Coherent spinodal and habit plane of an insertion crystal

What I want to show

My model is the channel of an electrochemical memory cell: a cubic oxide crystal into which ions enter together with their compensating electrons. The fraction of filled insertion sites is c. Filling changes the stress-free shape of the lattice, so a composition wave in an unbroken lattice costs elastic energy. I want that cost, the stability limit it sets, and the orientation of the layers.

Conventions. Energies are per reference volume, strains are small, and tensile stress is positive. Repeated indices are summed, a:b means a_ij b_ij, and (C:e)_ij = C_ijkl e_kl. The reference is a uniform, stress-free crystal at composition c0, and δc = c − c0 has zero mean. The stress-free strain is e0 δc, with e0 a constant symmetric tensor. The stiffness C is constant, positive definite and has the usual symmetries. The unit vector n is the wave direction. I define

s0 = C:e0, t = s0·n, (G⁻¹)_ik = C_ijkl n_j n_l.

The free energy is

F = ∫ [ f(c) + ½κ|∇c|² + ½(ε − e0 δc):C:(ε − e0 δc) ] dV, κ > 0.

Here f is the free energy density of the uniform stress-free crystal and ε is the total strain. The crystal is large, periodic and free to adjust its mean shape.

Claim 1. A wave along n adds ½B(n)δc² to the energy density, averaged over the wave, with

B(n) = s0:e0 − n·s0·G(n)·s0·n.

Claim 2. The uniform state is unstable when f''(c0) + min B(n) < 0. The layers lie normal to the direction that minimises B.

Claim 3. For an isotropic solid with e0 = ηI, B = 2Eη²/(1 − ν). For a regular solution the interaction W is replaced by W − Bv/2, where v is the volume per insertion site.

Route 1: minimise the energy over displacements, wave by wave

Step 1, Fourier form. I write δc = Σ c_k exp(ik·x) without the k = 0 term, and k = qn with q > 0. The displacement is a mean strain ē acting on x, plus Σ u_k exp(ik·x). With w = iq u_k, the strain amplitude is the symmetric part of w⊗n. Different wavevectors do not mix in the volume average, because the energy is quadratic and C is constant. With † for the complex conjugate, the mean elastic energy density is

½ē:C:ē + ½Σ [ w†·G⁻¹·w − c_k† t·w − c_k t·w† + s0:e0 |c_k|² ].

The mean strain does not couple to δc, since δc has zero mean. Hence ē = 0 at the minimum.

Step 2, complete the square. G⁻¹ is positive definite because C is. The bracket equals

(w − G·t c_k)†·G⁻¹·(w − G·t c_k) + (s0:e0 − t·G·t)|c_k|².

The minimum is at w = G·t c_k. What remains is ½Σ B(n)|c_k|², with B(n) = s0:e0 − t·G·t. This is claim 1. The length q has dropped out, so B depends on direction alone.

Step 3, the stability limit. The linear term of f averages to zero. To second order,

⟨ΔF⟩ = ½Σ [ f''(c0) + κq² + B(n) ]|c_k|².

Suppose f'' + min B < 0. I take n at the minimum and q small enough that κq² < −(f'' + min B). That wave lowers the energy. If f'' + min B ≥ 0, every term is positive and no small wave does so. This is the condition of claim 2.

Step 4, the cubic crystal. Now e0 = ηI. With L = C11 + 2C12 I get s0 = LηI and

B(n) = η²L(3 − Lp), p = n·G·n.

The smallest B belongs to the largest p. Let A = C11 − C12 − 2C44 and b = C12 + C44. Then

(G⁻¹)_ij = C44 δ_ij + b n_i n_j + A n_i² δ_ij (no sum).

Case A < 0. For any real vector w, |n| = 1 gives

w·G⁻¹·w − C11(n·w)² = Σ_{i<j} [ C44(α² + β²) − 2(C44 + A)αβ ],

with α = n_i w_j and β = n_j w_i. Each bracket is non-negative if |C44 + A| ≤ C44. That holds here, because A < 0 and A + 2C44 = C11 − C12 > 0. I insert w = G·n, for which w·G⁻¹·w = n·w = p. Then p ≥ C11p², so p ≤ 1/C11. At n = ⟨100⟩, G⁻¹·n = C11 n and the bound is reached. The inequality |C44 + A| < C44 is in fact strict, so equality needs n_i w_j = 0 for all i ≠ j. If n had two non-zero components, this would force w = 0, which G·n cannot be. The minimum of B is therefore at ⟨100⟩ and its equivalents alone:

B100 = 2η²L(C11 − C12)/C11.

Case A > 0. I solve G⁻¹·w = n component by component:

w_i = n_i(1 − bp)/(C44 + A n_i²).

Multiplying by n_i and summing gives

p = Σ/(1 + bΣ), Σ = Σ_i n_i²/(C44 + A n_i²).

Both p and Σ are positive, hence 1 + bΣ is positive, and p rises with Σ. The function y/(C44 + Ay) is strictly concave for y ≥ 0. With n1² + n2² + n3² = 1, Σ is largest when the three squares are equal. That is ⟨111⟩, where p = 3/(L + 4C44) and

B111 = 12η²L C44/(L + 4C44).

So the layers lie on {100} for A < 0 and on {111} for A > 0.

Step 5, the isotropic solid. For A = 0 the formula for p gives 1/C11 in every direction, so B equals the B100 expression. I use L = E/(1 − 2ν) and (C11 − C12)/C11 = (1 − 2ν)/(1 − ν). The result is B = 2Eη²/(1 − ν), and no direction is preferred.

Step 6, the regular solution. I take

v f = W c(1 − c) + kT[c ln c + (1 − c) ln(1 − c)].

The elastic term can be rewritten as

½B(c − c0)² = −½B c(1 − c) + terms constant or linear in c.

The linear terms average to a constant at fixed ion content. The rest has the form of the interaction term, and W becomes W − Bv/2, with B taken at its minimum.

Route 2: stress in layers, then the flux of ions

This time I use no Fourier minimisation and no displacement amplitudes. I find the stress in a stack of layers from the compliance and ask whether ions flow into or out of the rich layers.

Step 1, the stress in a layer. Let δc depend on z = n·x alone, with axis 3 along n. I split strain and stress into a tangential block T = (11, 22, 12) and a normal block N = (33, 23, 13), using engineering shear strains. Strain and stress also depend on z alone. Compatibility with a mean strain makes ε_T uniform across unbroken layers. Force balance makes σ_N uniform. A free crystal has zero mean stress, so σ_N = 0. The tangential part of Hooke's law, with compliance S, is then

ε_T − e_T δc = S_TT σ_T,

where e_T is the tangential part of e0. Averaging over z gives ε_T = 0, since σ_T and δc have zero mean. With K = (S_TT)⁻¹,

σ_T = −K e_T δc.

A layer that would expand in its plane on filling is compressed by its neighbours.

Step 2, the potential that drives the ions. The derivative of the energy with respect to c, at fixed strain and with the gradient term included, is

g = f'(c) − κ∇²c − σ:e0.

The stress part is −σ_T·e_T = B δc, with

B(n) = e_T·K·e_T.

The elastic energy density is ½σ_T·S_TT·σ_T = ½B δc². In this geometry it holds at every z, for any profile.

Step 3, recover the stiffness form. Inverting a matrix in blocks gives

K = C_TT − C_TN (C_NN)⁻¹ C_NT.

Expanding both sides with e0 = (e_T, e_N) shows

e_T·K·e_T = e0·C·e0 − (C e0)_N·(C_NN)⁻¹·(C e0)_N.

In components, C_NN is C_i3k3, which is G⁻¹ for n along axis 3. The vector (C e0)_N holds the components of s0·n. The right side is therefore s0:e0 − n·s0·G·s0·n, and claim 1 follows again.

Step 4, growth of a wave. Ions move down the gradient of g with mobility M > 0, and the stress stays in mechanical equilibrium. Conservation gives ∂c/∂t = M∇²g. For a small wave proportional to exp(ωt),

ω = −Mq²[ f''(c0) + κq² + B(n) ].

A growing wave exists when f'' + B(n) < 0 for some n, which is f'' + min B < 0. Linear equations let me superpose waves, so no small disturbance grows if this fails. With Γ = −(f'' + B) > 0, the rate peaks at q² = Γ/(2κ) with the value MΓ²/(4κ). In a cubic crystal M and κ do not depend on direction. The fastest wave then has the smallest B, and its layers are the habit planes.

Step 5, the habit plane from a bound. Positive S_TT gives (σ_T − K e_T)·S_TT·(σ_T − K e_T) ≥ 0. Multiplied out, this says

B(n) ≥ 2σ:e0 − σ:S:σ for every σ with σ·n = 0.

For e0 = ηI I try an equal biaxial stress σ = τ(I − n⊗n). The cubic compliance form is

σ:S:σ = S11 Σσ_ii² + 2S12 Σ_{i<j} σ_ii σ_jj + S44 Σ_{i<j} σ_ij².

Let r = n1²n2² + n2²n3² + n3²n1², which runs from 0 at ⟨100⟩ to ⅓ at ⟨111⟩. The sums give σ:S:σ = τ²D(n), with

D(n) = 2(S11 + S12) − J r, J = 2(S11 − S12) − S44.

The bound is 4ητ − τ²D, and its best value over τ is

B(n) ≥ 4η²/D(n).

At ⟨100⟩ the fourfold axis, and at ⟨111⟩ the threefold axis, forces the true tangential stress to be equal biaxial. There the bound is an equality. If J > 0, 4η²/D is smallest at r = 0 and the minimum of B is at ⟨100⟩. If J < 0, it is smallest at r = ⅓ and the minimum is at ⟨111⟩. Since S11 − S12 = 1/(C11 − C12) and S44 = 1/C44,

J = −A/[C44(C11 − C12)],

so the two cases are those of route 1. The minimum values are

B100 = 2η²/(S11 + S12), B111 = 4η²/[2(S11 + S12) − J/3].

Inverting the cubic compliance turns them into the stiffness forms found before.

Step 6, the isotropic solid. Here S11 = 1/E, S12 = −ν/E and J = 0. Every axis is a symmetry axis, so the bound is an equality everywhere and B = 2Eη²/(1 − ν).

Step 7, the regular solution. The slope of the driving potential for long waves, per site, is

v(f'' + B) = kT/[c(1 − c)] − 2W + Bv = kT/[c(1 − c)] − 2(W − Bv/2).

This is the stress-free slope with W replaced by W − Bv/2. Setting it to zero gives the coherent spinodal

c = ½{1 ± √[1 − 2kT/(W − Bv/2)]},

with its top at c = ½ and kT = ½(W − Bv/2).

Numbers for the model channel

All material parameters here are assumed: C11 = 200 GPa, C12 = 100 GPa, C44 = 80 GPa, η = 0.02, v = 0.05 nm³ and W = 0.09 eV. The temperature is 300 K.

A = −60.0 GPa is negative, so the layers lie on {100}. The direction dependence is

B100 = 0.160 GPa
B110 = 0.202 GPa
B111 = 0.213 GPa

The elastic shift Bv/2 for {100} layers is 25.0 meV, which leaves W − Bv/2 = 65.0 meV. The top of the spinodal falls from 522 K without coherency stress to 377 K with it.

At 300 K the stress-free spinodal runs from c = 0.174 to 0.826. The coherent one runs from 0.274 to 0.726. At c = 0.2 the model crystal is unstable by its chemical free energy alone, but stable against small coherent waves.

The spinodal temperature is plotted against c for the stress-free crystal and for coherent {100} layers, with W = 0.09 eV and the elastic shift Bv/2 = 25.0 meV held fixed. Each uniform state is unstable below its curve, and coherency stress lowers the curve at every composition between the empty and the full crystal. The marked lines for c = 0.2 and 300 K cross between the two curves, where only the coherency stress keeps the uniform crystal stable against small waves.

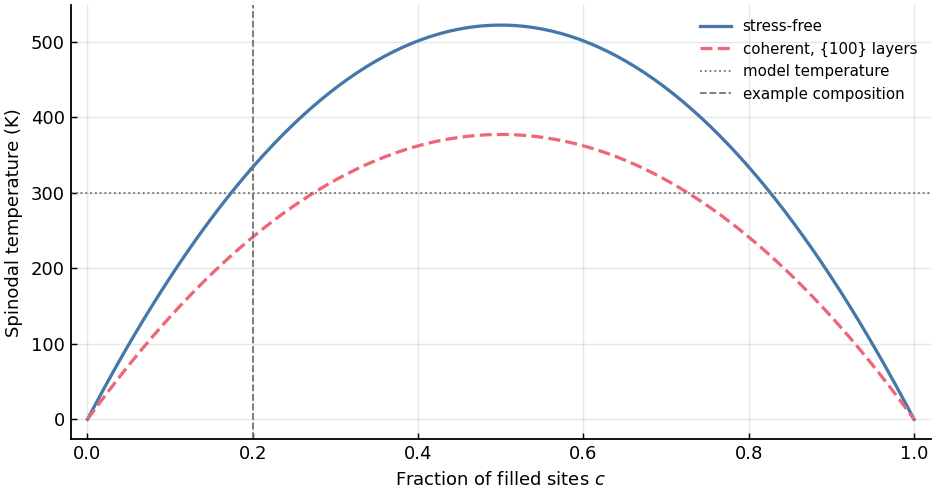

If I lower C44 to an assumed 40 GPa and keep the rest, A becomes 20.0 GPa. Then B111 = 0.137 GPa, below the unchanged B100, and the habit plane turns to {111}.

What each route assumes

Both routes assume small strain, a stress-free uniform reference, a misfit linear in c, a constant positive definite stiffness, κ > 0, local charge neutrality and a crystal large enough to hold the long waves. The habit-plane results also need a cubic crystal with e0 = ηI. The regular-solution result needs the stated f and a fixed number of sites.

Route 1 assumes that displacements relax to the energy minimum and that the total ion content is fixed. It takes any small composition field at once and needs no law of motion. It decides stability by the sign of an energy change and gives no rate.

Route 2 assumes layers that vary along one direction, zero mean stress, mechanical equilibrium at each moment and a flux proportional to the gradient of g with M > 0. General small disturbances enter by superposition. In return it gives the stress in each layer and the growth rate.